# Choose a basis from its false state

You need the 2p$_{1/2}$ energy of Ge³¹⁺ to within 1 hartree of the exact Dirac value for a point nucleus, using the smallest adequate basis among three stored runs. All used the functions $r^{0.972+i}e^{-32r}$ ($r$ in bohr, $i=0,\dots,N-1$), but their sizes $N$ are lost. What survives is the large component $P(r)$ of each run's lowest electron-like root.

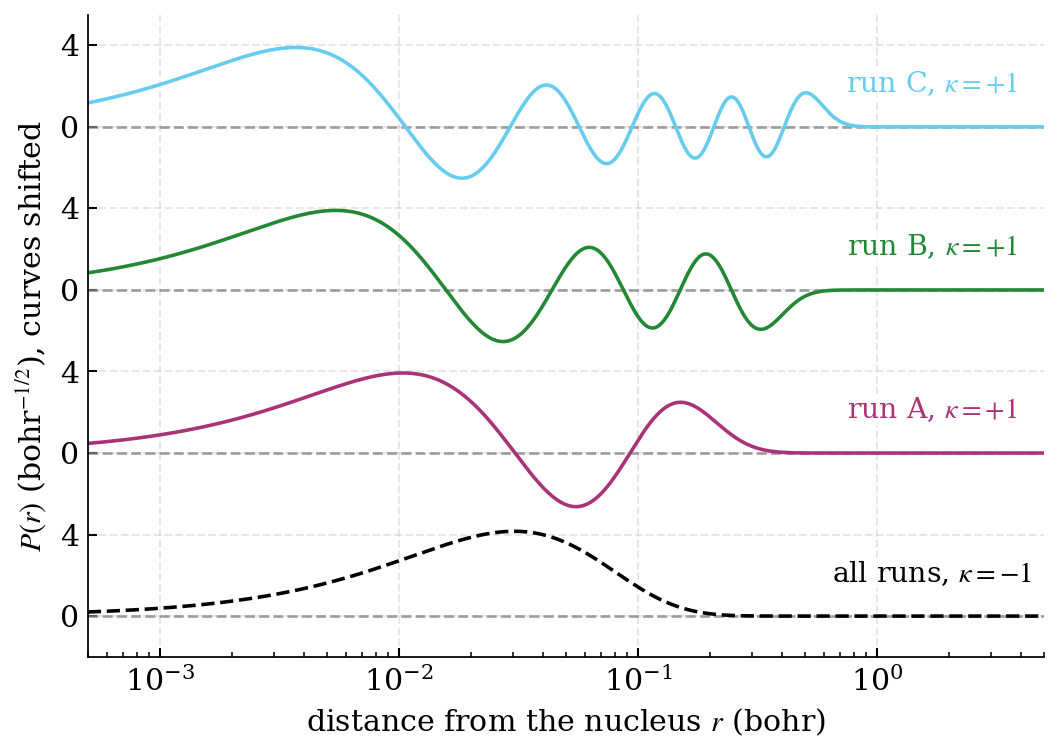

The dashed curve is the true 1s state. The solid curves, computed for p$_{1/2}$ symmetry ($\kappa=+1$), have the same energy as 1s but represent no physical state. Each is the last basis function after orthogonalization in order of increasing $i$. Orthogonality to all the lower functions gives it $N-1$ zero crossings.

The next root is the genuine 2p$_{1/2}$ estimate. With the exponential factor fixed at $e^{-32r}$, its error depends only on $N$:

| $N$ | height above exact level (hartree) |
|---|---|
| 3 | 46.05 |
| 6 | 0.61 |
| 9 | 0.004 |

**Task.** Recover $N$ for each run and choose one.

**Solution.** Count where each solid curve crosses its own zero line, leaving out the flat tail, and add one. Enter the table with the result. **Choose run B**: it meets the limit with 0.39 hartree to spare. Run A misses by about 45 hartree; run C also passes, but with a larger basis.